\section*{Optical energy needed for receiverless detection: limits and scaling}

\subsection*{Question}

I want to drive a transistor gate directly from a plasmonic germanium photodetector, with no amplifier between them. The detector has a capacitance of 0.1 fF and the light has a vacuum wavelength of 1310 nm. How much optical energy must a pulse carry to swing the gate by a voltage $V$, and what is the average per bit for on-off keying? How does the answer scale with capacitance, voltage, photon energy, efficiency and pulse length, and where does the simple scaling change?

\subsection*{Answer}

\textbf{Short version.} Let $C=C_d+C_g$ be the sum of detector and gate capacitance, $h\nu$ the photon energy, $e>0$ the elementary charge, and $\eta$ the number of collected electrons per incident photon. Without gain, $\eta\le 1$. The pulse energy satisfies
\begin{equation}
E\ \ge\ E_0=\frac{C V h\nu}{\eta e},
\qquad
\langle E\rangle_{\rm bit}\ \ge\ \frac{E_0}{2}.
\label{eq:main}
\end{equation}
The second relation holds for equiprobable bits, dark zeros, and a node that is reset before each bit.

\subsubsection*{1. Where the bound comes from}

Take $C$ as independent of voltage and the carrier transit as instantaneous. The detector connects a constant supply to the gate node, and a resistor $R$ connects the node to ground. If $v$ is the node voltage above its dark value and $P$ the incident optical power, charge conservation gives
\begin{equation}
C\frac{dv}{dt}+\frac{v}{R}=\frac{\eta e}{h\nu}P(t).
\label{eq:node}
\end{equation}
Integrate from the empty node, $v=0$, to the moment $t_1$ at which $v=V$:
\begin{equation}
\frac{\eta e}{h\nu}\int_0^{t_1}P\,dt = CV+\frac1R\int_0^{t_1}v\,dt .
\end{equation}
The last term is not negative, because $v\ge 0$ when $P\ge 0$. This proves the bound for every pulse shape. Equality is approached when the pulse is short compared with $RC$. A one costs at least $E_0$ and a zero costs nothing, so the mean over equiprobable bits is at least $E_0/2$.

\subsubsection*{2. What dimensional analysis can and cannot say}

The quantities $E$, $h\nu$, $C$, $V$ and $e$ are built from two independent dimensions, energy and charge. They therefore form three dimensionless groups, to which the pure number $\eta$ is added:
\begin{equation}
\frac{E}{h\nu}=\Phi\!\left(\frac{CV}{e},\ \frac{eV}{h\nu},\ \eta\right).
\end{equation}
Dimensions leave $\Phi$ open. Charge counting fixes it: the pulse must supply $N_0=CV/e$ electrons, and each photon supplies $\eta$ of them on average. Hence $\Phi=N_0/\eta$, and the group $eV/h\nu$ drops out. The optical energy is linear in $V$, whereas the energy scale $CV^2$ is quadratic.

The sections below treat further mechanisms one at a time, with the other corrections absent.

\subsubsection*{3. Numbers for the ideal pulse}

For the device I use a model with an assumed gate capacitance $C_g=$ 0.2 fF and an assumed swing $V=$ 0.5 V. The efficiency is written as
\begin{equation}
\eta=\eta_c\left(1-e^{-y}\right),\qquad y=\alpha L ,
\label{eq:eta}
\end{equation}
where $\alpha$ is the power attenuation coefficient of the guided mode and $L$ the detector length. The factor $\eta_c$ contains the coupling, the share of the attenuation that occurs in germanium rather than in metal, and the collection probability. I assume $\eta_c=$ 0.5 and an optical depth $y=$ 1, which gives $\eta=$ 0.316.

The photon energy is 0.946 eV. The model then needs $N_0=$ 936 electrons, or 2960 incident photons on average, and
\begin{equation}
E_0=\text{0.449 fJ},\qquad \tfrac12E_0=\text{0.225 fJ per bit}.
\end{equation}

\subsubsection*{4. Photon energy: the threshold sets a floor}

Let the model detector produce charge for photons at or above the direct gap $E_\Gamma$ and none below it. For germanium the compiled room-temperature value is $E_\Gamma=$ 0.8 eV (Waroquiers, 2013). With $h\nu=E_\Gamma+\Delta$ and $\eta$ held fixed,
\begin{equation}
E_0=\frac{CVE_\Gamma}{\eta e}\left(1+\frac{\Delta}{E_\Gamma}\right).
\end{equation}
For $\Delta\ll E_\Gamma$ the energy sits at the floor $CVE_\Gamma/(\eta e)$, with relative correction $\Delta/E_\Gamma$. For $\Delta\gg E_\Gamma$ it grows in proportion to $\Delta$, with relative correction $E_\Gamma/\Delta$. The crossover is at $h\nu=2E_\Gamma$. In the model the floor is 0.380 fJ, and the chosen wavelength costs a factor 1.18 above it.

\subsubsection*{5. Pulse length: from charge to power}

Let the pulse be rectangular with duration $T_p$, and define $x=T_p/(RC)$. The solution of \eqref{eq:node} at the end of the pulse is
\begin{equation}
v(T_p)=\frac{\eta e E}{h\nu\,T_p}\,R\left(1-e^{-x}\right).
\end{equation}
Setting this equal to $V$ gives
\begin{equation}
\frac{E}{E_0}=\frac{x}{1-e^{-x}}=
\begin{cases}
1+\dfrac{x}{2}+\dfrac{x^2}{12}+\dots, & x\ll 1,\\
x\left(1+e^{-x}+\dots\right), & x\gg 1 .
\end{cases}
\label{eq:leak}
\end{equation}
In the short-pulse regime the light pays for charge. In the long-pulse regime $E\to V h\nu T_p/(\eta eR)$: at fixed $R$ the capacitance has cancelled, and the light pays for a steady current through the resistor. The asymptotes $1$ and $x$ meet at $x=1$.

The resistor also has to reset the node. If the voltage must fall to a fraction $r$ of $V$ in the rest of the bit period $T_b$, then $RC=(T_b-T_p)/\ln(1/r)$. With the duty ratio $d=T_p/T_b$,
\begin{equation}
x=\frac{d}{1-d}\,\ln\frac1r,
\qquad
d_{\rm cross}=\frac{1}{1+\ln(1/r)} .
\end{equation}
Thus, at fixed $r$, the penalty depends on the duty ratio and not on the bit rate itself. It diverges as $d\to1$, where no time is left for the reset.

With assumed values $T_b=$ 20 ps, $T_p=$ 2 ps and $r=$ 0.05, the required time constant is $RC=$ 6.01 ps. This gives $x=$ 0.333 and $E/E_0=$ 1.18. The crossover duty ratio is 0.250, against 0.100 in the model.

\subsubsection*{6. Voltage: when the supply pays more than the light}

The optical pulse releases charge, and the supply moves it. Let the supply voltage be $V_B$, let the dark current be zero, and let the pulse be short, so that the photocharge is $CV$. Over a full cycle of pulse and reset the capacitor charges return to their initial values. The net charge delivered by the supply is then $CV$, and its work is $CVV_B$.

During the pulse the detector voltage drops from $V_B$ to $V_B-V$. Requiring that it does not change sign gives $V_B\ge V$. At the smallest permitted supply voltage, the total energy per one is
\begin{equation}
U=\frac{CVh\nu}{\eta e}+CV^2
=E_0\left(1+\frac{V}{V_*}\right),
\qquad V_*=\frac{h\nu}{\eta e}.
\end{equation}
For $V\ll V_*$ the total is optical and linear in $V$, with relative correction $V/V_*$. For $V\gg V_*$ it is electrical and quadratic, with relative correction $V_*/V$. A lower efficiency raises $V_*$ and so widens the optical regime.

In the model $V_*=$ 2.99 V, which lies above the swing. The supply adds 0.0750 fJ to each one, for a total of 0.524 fJ.

\subsubsection*{7. Capacitance: the shot-noise floor}

Equation \eqref{eq:main} concerns the mean charge. Suppose the photon number is Poisson distributed and each photon independently yields a collected electron with probability $\eta$. The electron number is then also Poisson distributed, with mean and variance $\mu=\eta E/(h\nu)$. Now demand that the mean minus $z$ standard deviations still reaches the required charge:
\begin{equation}
\mu-z\sqrt{\mu}=N_0 .
\end{equation}
This is a quadratic equation for $\sqrt\mu$. Its positive root gives
\begin{equation}
\mu=N_0+\frac{z^2}{2}+z\sqrt{N_0+\frac{z^2}{4}} .
\end{equation}
The two regimes are
\begin{equation}
\mu=
\begin{cases}
N_0+z\sqrt{N_0}+\dfrac{z^2}{2}+\dots, & N_0\gg z^2,\\
z^2+2N_0+\dots, & N_0\ll z^2 .
\end{cases}
\end{equation}
At large capacitance the energy is proportional to $C$, with relative correction $z/\sqrt{N_0}$. At small capacitance it stops falling and tends to $z^2h\nu/\eta$. The crossover $N_0=z^2$ corresponds to
\begin{equation}
C_*=\frac{z^2e}{V}.
\end{equation}
For an assumed margin $z=$ 6, this is $C_*=$ 0.0115 fF. The model has $C=$ 0.300 fF, so it lies on the linear side, and the margin multiplies the pulse energy by 1.22. The floor at vanishing capacitance is 0.0173 fJ.

How far does reducing the capacitance keep lowering the pulse energy? The plot shows the energy with the shot-noise margin and the ideal $E_0$ against $C$, with $V=$ 0.5 V, $\eta=$ 0.316, $z=$ 6 and a wavelength of 1310 nm held fixed. At large $C$ the full result approaches the proportional line, while around $C_*$ it bends away and levels off towards the floor.

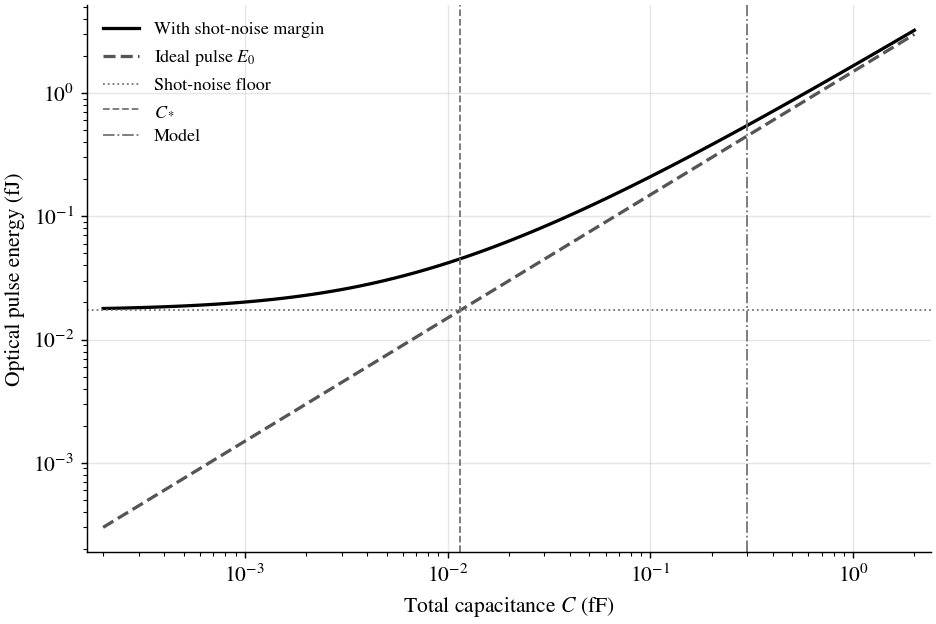

\subsubsection*{8. Efficiency: how long should the detector be?}

A longer detector absorbs more light but adds capacitance. Let $C_d$ be proportional to $L$, and keep $\alpha$ and $\eta_c$ independent of $L$. Then $C_d=C_\alpha y$, where $C_\alpha$ is the detector capacitance per unit optical depth. With $\kappa=C_g/C_\alpha$,
\begin{equation}
E_0=\frac{C_\alpha Vh\nu}{\eta_c e}\,f(y),
\qquad
f(y)=\frac{\kappa+y}{1-e^{-y}} .
\end{equation}
A short detector wastes light, and $f=\kappa/y+1+\kappa/2+\dots$ diverges as $y\to0$. A long one wastes capacitance, and $f=(\kappa+y)(1+e^{-y}+\dots)$ grows linearly. The derivative is
\begin{equation}
f'(y)=\frac{1-(1+\kappa+y)e^{-y}}{(1-e^{-y})^2}.
\end{equation}
Its numerator rises monotonically from $-\kappa$ to $1$, so there is one minimum $y_*$, given by
\begin{equation}
e^{y_*}=1+\kappa+y_*,\qquad f(y_*)=e^{y_*}.
\end{equation}
The second relation follows by inserting $\kappa+y_*=e^{y_*}-1$ into $f$. The limits are
\begin{equation}
\begin{aligned}
\kappa\ll1:&\quad y_*=\sqrt{2\kappa}-\frac{\kappa}{3}+\dots, &
f(y_*)&=1+\sqrt{2\kappa}+\frac{2\kappa}{3}+\dots,\\
\kappa\gg1:&\quad y_*=\ln\kappa+\frac{1+\ln\kappa}{\kappa}+\dots, &
f(y_*)&=\kappa+1+\ln\kappa+\dots .
\end{aligned}
\end{equation}
For a small gate the energy tends to $C_\alpha Vh\nu/(\eta_ce)$. Shrinking the gate further then brings no proportional saving. For a large gate it tends to $C_gVh\nu/(\eta_ce)$, and the detector adds a logarithmic correction. These two asymptotes meet at $\kappa=1$. At the optimum the detector and gate capacitances are equal when $e^{\kappa}=1+2\kappa$, that is, at $\kappa=$ 1.26.

The model has $\kappa=$ 2, hence $y_*=$ 1.51. Lengthening the detector from $y=$ 1 to $y_*$ raises $C_d$ to 0.151 fF and lowers the ideal pulse energy to 0.426 fJ, a saving of 5.1\%.

\subsubsection*{9. The crossovers side by side}

Each row compares the full expression with the larger of its two asymptotes. The last row refers to a detector of optimum length.

\begin{center}
\begin{tabular}{lcccc}
Mechanism & Group & Factor at group $=1$ & Model group & Model factor\\ \hline
Leakage & $T_p/(RC)$ & 1.58 & 0.333 & 1.18\\
Supply work & $V/V_*$ & 2 & 0.167 & 1.17\\
Shot noise & $N_0/z^2$ & 2.62 & 26.0 & 1.22\\
Detector length & $C_g/C_\alpha$ & 3.15 & 2 & 2.25
\end{tabular}
\end{center}

The model therefore lies in the short-pulse, optically dominated, many-electron regime, with a gate capacitance above the length crossover. In that regime, at fixed $\eta$, halving either the total capacitance or the swing halves the ideal optical energy.